Dear Marta,

The Caldeira–Leggett exponent that we use for your current-biased Nb/NbOx/PbIn junction assumes that the phase escapes from a cubic well. The potential of a current-biased junction is a tilted cosine. Below I drop the cubic form and keep the first correction. The outcome depends on which barrier height you insert. With the barrier of the cubic itself, the exponent comes out too large by 0.201 in the example below. With the barrier of the tilted cosine, the remaining correction is 2.1 × 10⁻⁴. The crossover temperature does not change.

**Conventions and the result in question**

The zero-temperature rate is proportional to $e^{-B}$, with $B=S/\hbar$ and $S$ the imaginary-time action of the bounce path. The well has small-oscillation frequency $\omega_0$ and barrier height $V_0$. The damping rate is $\gamma=1/(RC)$, and $\alpha=\gamma/(2\omega_0)=1/(2Q)$. For a cubic well with ohmic damping,

$$B=\frac{36}{5}\frac{V_0}{\hbar\omega_0}\left[1+a\,\alpha\right],\quad a=\frac{45\,\zeta(3)}{\pi^3}\qquad(\alpha\ll1),$$

$$B=6\pi\alpha\,\frac{V_0}{\hbar\omega_0}\qquad(\alpha\gg1),$$

and the crossover to thermal activation lies at $k_BT_0=(\hbar\omega_0/2\pi)(\sqrt{1+\alpha^2}-\alpha)$. Far below it, $\ln[\Gamma(T)/\Gamma(0)]$ grows as $T^2$.

**Where the cubic enters**

Let $x$ be the phase measured from the bottom of the well, $M=(\hbar/2e)^2C$ its mass, $E_J=\hbar I_c/2e$ and $s=I/I_c<1$. The action is

$$S=\int d\tau\left[\tfrac12M\dot x^2+U(x)\right]+\frac{M\gamma}{2}\int\frac{d\omega}{2\pi}\,|\omega|\,|\tilde x(\omega)|^2 .$$

With $c=\sqrt{1-s^2}$, the tilted cosine reads

$$U(x)=E_J\left[c\,(1-\cos x)-s\,(x-\sin x)\right],\qquad M\omega_0^2=E_Jc .$$

Set $x=q_0y$ with $q_0=3c/s$, and define $\epsilon=c^2/s^2$ and $A=\tfrac12M\omega_0^2q_0^2$. Expanding in $\epsilon$ at fixed $y$ gives

$$\frac{U}{A}=y^2(1-y)-\epsilon\left(\tfrac34y^4-\tfrac9{20}y^5\right)+O(\epsilon^2).$$

The cubic well is the term of order $\epsilon^0$. The quartic and quintic terms of the cosine enter together at order $\epsilon$, so a correction that kept the quartic alone would be inconsistent.

For the weak-damping exponent at zero temperature, the cubic enters as follows. It fixes the barrier, $V_3=\tfrac{4}{27}A=\tfrac23E_Jc\,\epsilon$. It fixes the undamped bounce, $y=u\equiv\operatorname{sech}^2(\omega_0\tau/2)$. Through that path it fixes the numbers $36/5$ and $a$.

**The barrier and the undamped action**

The top of the tilted cosine lies at $x=2\arccos s$, and its height is

$$V_0=2E_J\left(c-s\arccos s\right)=V_3\left[1-\tfrac35\epsilon+O(\epsilon^2)\right].$$

The bounce is a stationary path. The first change of its action is therefore the change of $U$ integrated along the old path:

$$\delta S=-\epsilon A\int d\tau\left(\tfrac34u^4-\tfrac9{20}u^5\right)=-\frac{16}{25}\frac{\epsilon A}{\omega_0}.$$

The cubic action is $S_3=\tfrac{16}{15}A/\omega_0$, so $\delta S/S_3=-\tfrac35\epsilon$. This is the same fraction by which the barrier drops. Written with $V_0$ in place of $V_3$, the undamped exponent $\tfrac{36}{5}V_0/\hbar\omega_0$ has no correction of order $\epsilon$.

**The damping term**

To first order in $\alpha$, the damping adds its own action evaluated on the undamped path. That path must now be known to order $\epsilon$. Write $y=u+\epsilon g(u)$. Energy conservation along the bounce, $\dot y^2=\omega_0^2\,U/A$, gives at order $\epsilon$

$$2u^2(1-u)\,g'(u)=(2u-3u^2)\,g-\tfrac34u^4+\tfrac9{20}u^5 ,$$

which is solved by

$$g=-\tfrac3{10}u+\tfrac3{20}u^2-\tfrac3{20}u^3 .$$

Use $z=\omega_0\tau/2$ and the matching frequency $k=2\omega/\omega_0$. The Fourier transform of $\operatorname{sech}^2z$ is $\pi k/\sinh(\pi k/2)$. Those of $\operatorname{sech}^4z$ and $\operatorname{sech}^6z$ follow from it through the factors $(4+k^2)/6$ and $(4+k^2)(16+k^2)/120$. The terms in $k^2$ cancel, and

$$\frac{\tilde g(k)}{\tilde u(k)}=-\frac7{25}-\frac{k^4}{800}.$$

The damping action weights $|\tilde y|^2$ with $k$, so it changes by the factor $1-\kappa\epsilon$, where

$$\kappa=\frac{14}{25}+\frac1{400}\,\frac{\int_0^\infty k^7\sinh^{-2}(\pi k/2)\,dk}{\int_0^\infty k^3\sinh^{-2}(\pi k/2)\,dk}=\frac{14}{25}+\frac{21\,\zeta(7)}{10\,\pi^4\zeta(3)} .$$

Its value is 0.578. Collecting the terms gives two equivalent forms, to first order in $\alpha$ and in $\epsilon$:

$$B=\frac{36}5\frac{V_3}{\hbar\omega_0}\left[1-\tfrac35\epsilon+a\alpha(1-\kappa\epsilon)\right]=\frac{36}5\frac{V_0}{\hbar\omega_0}\left[1+a\alpha(1+\lambda\epsilon)\right],$$

with $\lambda=\tfrac35-\kappa$, which equals 0.0219. In the second form the whole correction sits in the damping term, and there it has a small coefficient.

**The other parts of the result**

*Crossover.* At $T_0$ the constant path at the barrier top loses stability against the first Matsubara frequency $\nu=2\pi k_BT/\hbar$. The condition is $\nu^2+\gamma\nu=\omega_b^2$, with $-M\omega_b^2$ the curvature at the top. For the tilted cosine $U''(2\arccos s)=-E_Jc$, hence $\omega_b=\omega_0$ for every $0<s<1$. The formula for $T_0$ therefore holds without any correction in $\epsilon$.

*The $T^2$ law.* At finite temperature the frequency integral in the damping action becomes a sum over Matsubara frequencies. The kink of $|\omega|$ at zero makes the sum differ from the integral, by the Euler–Maclaurin formula, and the leading change is

$$\delta S=-\frac{\pi M\gamma}6\left(\frac{k_BT}\hbar\right)^2\left(\int x\,d\tau\right)^2 .$$

To first order in $\alpha$, the undamped part of the action adds no power of $T$, because the tails of the undamped path decay exponentially. The area under the path is $4q_0/\omega_0$ for the cubic and changes by the factor $1-\tfrac7{25}\epsilon$. For weak damping and $T\ll T_0$ this gives

$$\ln\frac{\Gamma(T)}{\Gamma(0)}=72\pi\alpha\,\frac{V_0}{\hbar\omega_0}\left(\frac{k_BT}{\hbar\omega_0}\right)^2\left(1+\tfrac1{25}\epsilon\right),$$

where the left side stands for the change of the exponent, at a fixed prefactor.

*Strong damping.* With the inertia dropped, the cubic bounce is the Lorentzian $y=\tfrac43/(1+\tau^2/\tau_0^2)$ with $\tau_0=\gamma/\omega_0^2$. Its action is $\tfrac{4\pi}{9}A\tau_0$. Integrating the change of $U$ along it gives $-\tfrac{2\pi}9\epsilon A\tau_0$, a relative change of $-\tfrac12\epsilon$. In terms of $V_0$ the exponent is $6\pi\alpha(V_0/\hbar\omega_0)(1+\tfrac1{10}\epsilon)$.

| Quantity, written with $V_0$ and $\omega_0$ of the tilted cosine | First correction factor |
|---|---|
| Undamped exponent | $1+0\cdot\epsilon$ |
| Damping term, $\alpha\ll1$ | $1+\lambda\epsilon$ |
| Exponent, $\alpha\gg1$ | $1+\epsilon/10$ |
| $T^2$ coefficient, $\alpha\ll1$ | $1+\epsilon/25$ |
| Crossover temperature | 1 |

**The size for a junction like yours**

Your quality factor of 30, taken at the operating bias, gives $\alpha=$ 0.0167. For the rest I use a model junction with an assumed critical current of 10 µA, an assumed capacitance of 6 pF and an assumed bias $s=$ 0.99. The numbers that follow belong to this model.

The expansion parameter is $\epsilon=$ 0.0203, and $\omega_0/2\pi$ is 4.25 GHz. The barrier is $V_3/\hbar\omega_0=$ 2.230 for the cubic and $V_0/\hbar\omega_0=$ 2.203 for the tilted cosine.

- **With $V_3$:** the cubic formula gives $B=$ 16.52. The first correction is −0.201. At a fixed prefactor it raises the predicted rate by a factor of 1.22.
- **With $V_0$:** the same formula gives $B=$ 16.32. The first correction is 2.1 × 10⁻⁴, which changes the rate by 0.021 percent.

The vanishing of the undamped correction can be checked without the expansion. Integrating $2\sqrt{2MU}$ numerically from the well bottom to the turning point of the tilted cosine gives an action that differs from $\tfrac{36}5V_0/\omega_0$ by a fraction of 2 × 10⁻⁶. This is smaller than the fraction 1.3 × 10⁻⁵ contributed by the damping correction.

With $V_3$ the error of the undamped exponent grows steadily as the bias is lowered, while with $V_0$ it stays close to zero over the whole range shown. The curves give the relative excess of $\tfrac{36}5V_3/\omega_0$ and $\tfrac{36}5V_0/\omega_0$ over the numerically integrated action of the tilted cosine, without damping, where it depends on $s$ alone. At the bias of the model junction, the excess with $V_3$ is 1.2 percent.

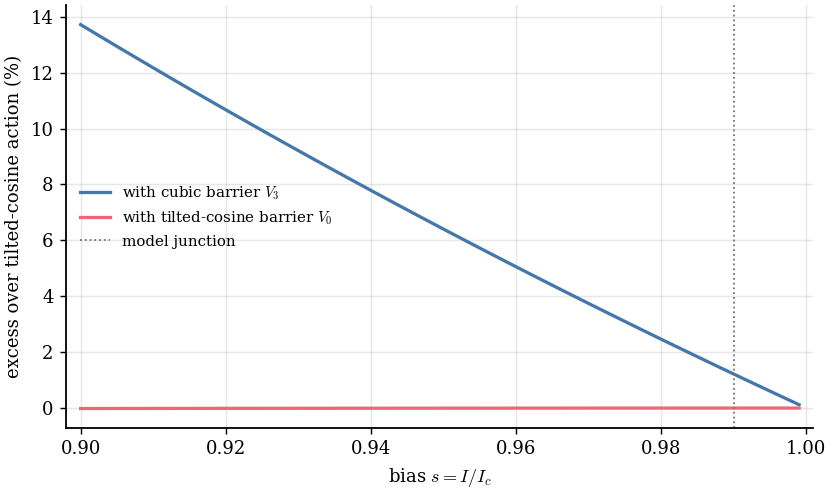

The crossover is at 32.0 mK. For a bath at 15 mK, the $T^2$ term of $\ln[\Gamma(T)/\Gamma(0)]$ is 0.0449, of which the correction $\epsilon/25$ supplies 3.6 × 10⁻⁵.

For your analysis this means: compute the barrier from $V_0=2E_J(c-s\arccos s)$ and the frequency from $M\omega_0^2=E_Jc$, and then keep the Caldeira–Leggett formula as it stands. In this model that one substitution removes nearly all of the first correction to the exponent.